The point-source assumption in the rise height of a hot-tool plume

A hot tool sends a plume of warm air upward, and the clean air of the bay moves down against it at speed U. Matching the speed of an entraining point plume to U gives the rise estimate

zₚ = 0.166 B/(a²U³), with B = gq/(ρcₚT).

Here B is the buoyancy flux, a the top-hat entrainment coefficient, q the convective heat flow and g the acceleration of gravity. The surrounding air has density ρ, specific heat cₚ and absolute temperature T. The assumption to be dropped is that the plume starts from a point. At each line marked "Predict", write down an answer before reading on.

1. The premises

Height z is measured upward from the source.

(i) The plume is steady, axisymmetric and slender, and its pressure is the hydrostatic pressure of the surrounding air. Its profiles are top-hat: the upward speed w and the temperature excess ΔT are uniform inside a radius b and zero outside.

(ii) The air is an ideal gas, and T is the same at all heights. Density differences are kept in the buoyancy force and dropped elsewhere (the Boussinesq approximation), so the buoyant acceleration is g′ = gΔT/T.

(iii) Surrounding air enters through the edge of the plume at the radial speed aw, with a constant.

(iv) The same heat flow q passes through every cross-section.

(v) The plume is calculated as if in still air. The downflow enters through the definition of the rise height, which is the height where w has fallen to U.

(vi) The source is a point that supplies heat but no volume or momentum.

We keep (i) to (v) throughout and examine (vi).

The heat flow is q = ρcₚπb²wΔT. Multiplying by g/(ρcₚT) gives

πb²wg′ = B. (1)

Define Q = b²w and M = b²w², so that πQ is the volume flux and πρM the momentum flux. Then w = M/Q and b = Q/√M. Per unit height, the volume flux gains 2πb·aw by entrainment, and the momentum flux gains the buoyancy force πρb²g′. With g′ taken from (1), these two balances read

dQ/dz = 2a√M,  dM/dz = BQ/(πM). (2)

2. Where the point source enters

Predict: has premise (vi) been used in equations (1) and (2)? If not, what is left for it to decide?

It has not been used. Equations (2) are two first-order equations, and premise (vi) fixes their two constants of integration.

To find the first constant, divide the second equation by the first. This gives dM/dQ = BQ/(2πaM^(3/2)), which integrates to

M^(5/2) = k(Q² − K), with k = 5B/(8πa). (3)

A point source has Q = M = 0, so K = 0. That is the first use of (vi).

The volume balance now becomes dQ/dz = 2ak^(1/5)Q^(2/5). Integrating it from Q = 0 at z = 0 is the second use of (vi), and the solution with Q > 0 above the source is

Q^(3/5) = (6a/5)k^(1/5)z.

With K = 0 the radius is b = Q^(3/5)/k^(1/5), and the speed obeys bw³ = k. The point plume is therefore a cone in which the air slows as it rises:

b = 6az/5,  w³ = A/z, with A = 5k/(6a) = 25B/(48πa²). (4)

Setting w = U gives

zₚ = A/U³ = [25/(48π)] B/(a²U³), (5)

and 25/(48π) = 0.166 is the coefficient of the opening formula.

3. Giving the source a size

Replace (vi) by a starting section at z = 0 with radius b₀ and upward speed w₀. It carries the same heat flow q, and its fluxes are Q₀ = b₀²w₀ and M₀ = b₀²w₀². Both constants of integration can now change.

Predict: which change fades more slowly with height, a nonzero K or the new starting value of Q?

The constant K competes with Q² in (3). In the point plume Q² grows as z^(10/3), so the relative effect of K on that equation falls as z^(−10/3). A new starting value of Q adds a constant to z, and the relative effect of that falls as 1/z. We should therefore expect the first correction to be a fixed length.

To describe the source, compare it with the point-plume relation bw³ = k by defining

Γ = k/(b₀w₀³) = 5B/(8πab₀w₀³),  φ = 1 − 1/Γ. (6)

A source with Γ > 1 is slower than a point plume of the same radius, and one with Γ < 1 is faster. At z = 0 we have M₀^(5/2)/(kQ₀²) = 1/Γ, so equation (3) gives K = φQ₀².

Predict: what is the rise height when Γ = 1?

In that case K = 0, and the plume is the cone (4) with its tip cut off at the radius b₀. The missing tip lies a distance 5b₀/(6a) below the source. Every speed below w₀ is reached that much lower, so for w₀ > U the rise height is zₚ − 5b₀/(6a).

4. The plume from a general source

Let s = Q/Q₀ be the factor by which entrainment has multiplied the volume flux. Inserting (3) into the volume balance gives

dz = dQ/[2ak^(1/5)(Q² − φQ₀²)^(1/5)].

The constants collect into one length,

ℓ = [5/(6a)] Q₀^(3/5)/k^(1/5) = [5b₀/(6a)] Γ^(−1/5), (7)

and the height at which a given s is reached is

z = (3ℓ/5) ∫₁ˢ (t² − φ)^(−1/5) dt. (8)

The speed follows from w = M/Q and (3). Since k^(6/5)Q₀^(−3/5) = A/ℓ, its cube is

w³ = (A/ℓ) s^(−3/5) (1 − φ/s²)^(6/5). (9)

Predict: can this speed pass through U more than once?

Differentiating (9) gives d(ln w)/ds = (5φ − s²)/[5s(s² − φ)]. The denominator is positive because φ < 1 ≤ s. The numerator changes sign at most once, from positive to negative, and w tends to zero at large s. For a source with w₀ > U, which we take from here on, there is thus one crossing.

Put w = U in (9) and use A = zₚU³. The value of s at the crossing solves

zₚ/ℓ = s^(3/5) (1 − φ/s²)^(−6/5). (10)

Inserting this root in (8) gives the rise height zᵣ of the finite source, with no expansion made.

5. The first correction

The expansion parameter is ε = ℓ/zₚ. By (10), small ε means large s, with s^(3/5) = 1/ε at leading order.

Take Γ > 1/2, so that |φ| < 1. The binomial series of the integrand in (8) then converges uniformly for t ≥ 1:

(t² − φ)^(−1/5) = t^(−2/5) [1 + Σ cₙφⁿt^(−2n)],

where the sum runs over n ≥ 1 and cₙ = (1/5)(6/5)⋯(n − 4/5)/n!.

Integrate term by term. The leading term contributes s^(3/5) − 1 to z/ℓ, and term n contributes 3cₙφⁿ[1 − s^(3/5 − 2n)]/(10n − 3).

Predict: which parts of the terms with n ≥ 1 survive at large s?

The powers of s decay, but the parts that come from the lower limit remain. They add up to the constant

δ = Σ 3cₙφⁿ/(10n − 3) = 3φ/35 + 9φ²/425 + … (11)

So K does leave a lasting mark, as a contribution to the fixed length that is collected near the source. Keeping the slowest decaying power as well, equation (8) becomes

z/ℓ = s^(3/5) − (1 − δ) − (3φ/35)s^(−7/5) + O(s^(−17/5)).

The matching condition (10) expands as

zₚ/ℓ = s^(3/5) + (6φ/5)s^(−7/5) + O(s^(−17/5)).

Subtract the second line from the first. The terms s^(3/5) cancel, and the coefficients of the decaying power combine as 3/35 + 6/5 = 9/7. Replacing s^(−7/5) by its leading value ε^(7/3) gives

zᵣ = zₚ − ℓ(1 − δ) − (9/7)φℓε^(7/3) + O(ℓε^(17/3)). (12)

The first correction is the second term on the right. With it, the estimate reads

z₁ = zₚ − zᵥ, with zᵥ = [5b₀/(6a)] Γ^(−1/5)(1 − δ). (13)

To this order the plume is that of a point source placed a depth zᵥ below the real one, at a position called the virtual origin. The depth does not depend on U. For Γ = 1 we have φ = δ = 0, and (13) returns the truncated cone of section 3.

Predict: can the first correction ever raise the estimate in this range of Γ?

All coefficients in (11) are positive, so |δ| is smaller than the sum at φ = 1, which is 0.147. Hence 1 − δ is positive, and the first correction lowers the estimate. Relative to zₚ it is of order ε, while the next term is of order ε^(10/3).

Equations (12) and (13) rest on premises (i) to (v), a top-hat starting section with Γ > 1/2 and w₀ > U, and an expansion in small ε.

6. The size of the correction for a hotplate

Take a 500 W hotplate in a resist-processing bay, with g = 9.81 m/s², and assume that all of this power enters the plume as convective heat. The other values are assumed parameters of a model bay, and the results belong to that model:

Air: ρ = 1.2 kg/m³, cₚ = 1000 J/(kg K), T = 295 K
Entrainment coefficient: a = 0.12
Downflow: U = 0.4 m/s
Starting section at the plate: b₀ = 0.15 m, w₀ = 0.5 m/s

The buoyancy flux is B = 0.0139 m⁴/s³, and the air in the starting section is 11.8 K warmer than its surroundings. The point-source estimate (5) is zₚ = 2.49 m.

Predict: the source radius is 6.0 percent of zₚ. Will the correction be about the same fraction?

It is several times larger, because the cone is narrow and (13) multiplies the radius by 5/(6a) = 6.94. The source has Γ = 1.23 and φ = 0.184, which give ℓ = 1.00 m, δ = 0.0165 and ε = 0.401. The virtual origin lies zᵥ = 0.984 m below the plate, and

z₁ = 1.51 m.

The first correction removes 39 percent of the point-source estimate.

The next term of (12) lowers the height by a further 0.028 m, to 1.48 m. As a check, solving (10) without expansion gives s = 4.50, and the integral (8) then gives zᵣ = 1.48 m. The first-corrected height z₁ differs from this by 2.0 percent.

7. How the assumed source matters

Predict: if the air leaves the same plate somewhat faster, with the same heat flow, does the rise height go up or down?

By (7), ℓ grows as Q₀^(3/5) at fixed B. A faster start spreads the same heat over more air, so the plume begins with less buoyant acceleration, like a point plume at a later stage. The first three lines below vary the assumed speed, and the last two vary the assumed radius. All have zₚ = 2.49 m.

b₀ = 0.15 m, w₀ = 0.45 m/s: Γ = 1.68, zᵥ = 0.90 m, z₁ = 1.59 m, zᵣ = 1.54 m
b₀ = 0.15 m, w₀ = 0.5 m/s: Γ = 1.23, zᵥ = 0.98 m, z₁ = 1.51 m, zᵣ = 1.48 m
b₀ = 0.15 m, w₀ = 0.6 m/s: Γ = 0.709, zᵥ = 1.15 m, z₁ = 1.34 m, zᵣ = 1.42 m
b₀ = 0.1 m, w₀ = 0.5 m/s: Γ = 1.84, zᵥ = 0.59 m, z₁ = 1.91 m, zᵣ = 1.89 m
b₀ = 0.2 m, w₀ = 0.5 m/s: Γ = 0.919, zᵥ = 1.42 m, z₁ = 1.07 m, zᵣ = 1.11 m

Among the three speeds, the faster start gives the lower rise height. Over the five sources the first correction ranges from 24 to 57 percent of zₚ. In each case, all later terms together amount to less than a tenth of zᵥ.

8. Turning the estimate around

Predict: what downflow holds the rise height of the plume in section 6 to H = 1 m, with and without the first correction?

The point-source formula requires U = (A/H)^(1/3) = 0.542 m/s. Because zᵥ does not depend on U, equation (13) inverts to

U = [A/(H + zᵥ)]^(1/3) = 0.432 m/s.

This speed is below w₀, so the condition for a single crossing is met. Inserting it in (10) and (8) gives zᵣ = 0.95 m, which is below H. For this model hotplate, the first correction reduces the required downflow by 20 percent.

The point-source height zₚ lies well above the unexpanded height zᵣ at every downflow plotted, and lowering it by the fixed length zᵥ = 0.984 m, to z₁, closes most of the gap. The curves show the three heights against U for the 500 W hotplate of section 6, with b₀ = 0.15 m and w₀ = 0.5 m/s held fixed. The heights z₁ and zᵣ nearly coincide in a weak downflow and separate as U approaches w₀, where ε is no longer small.

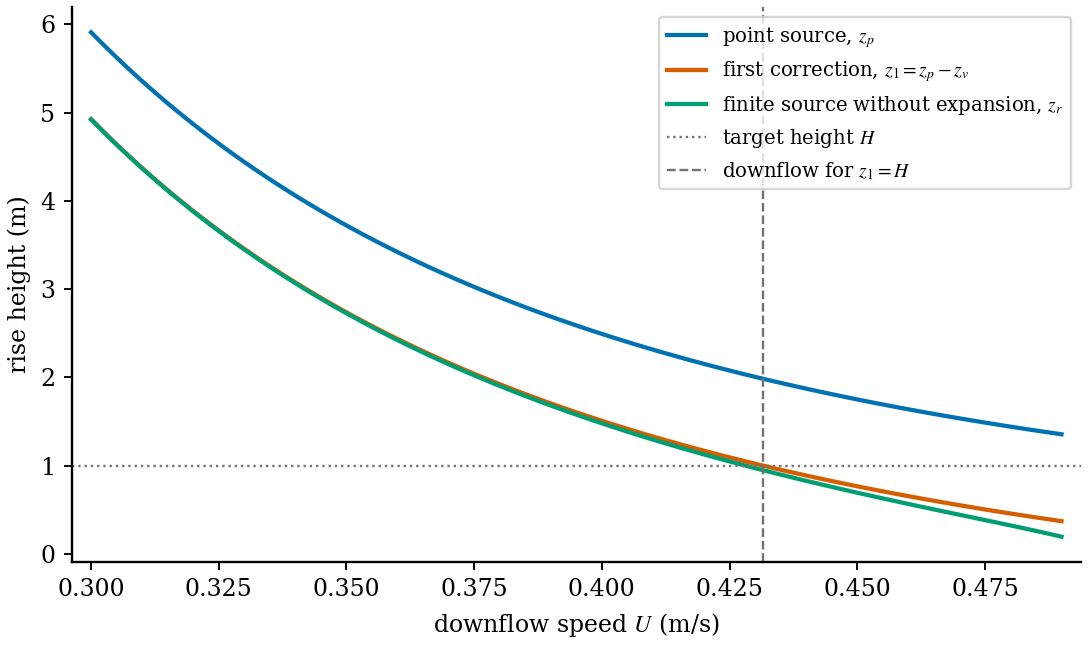

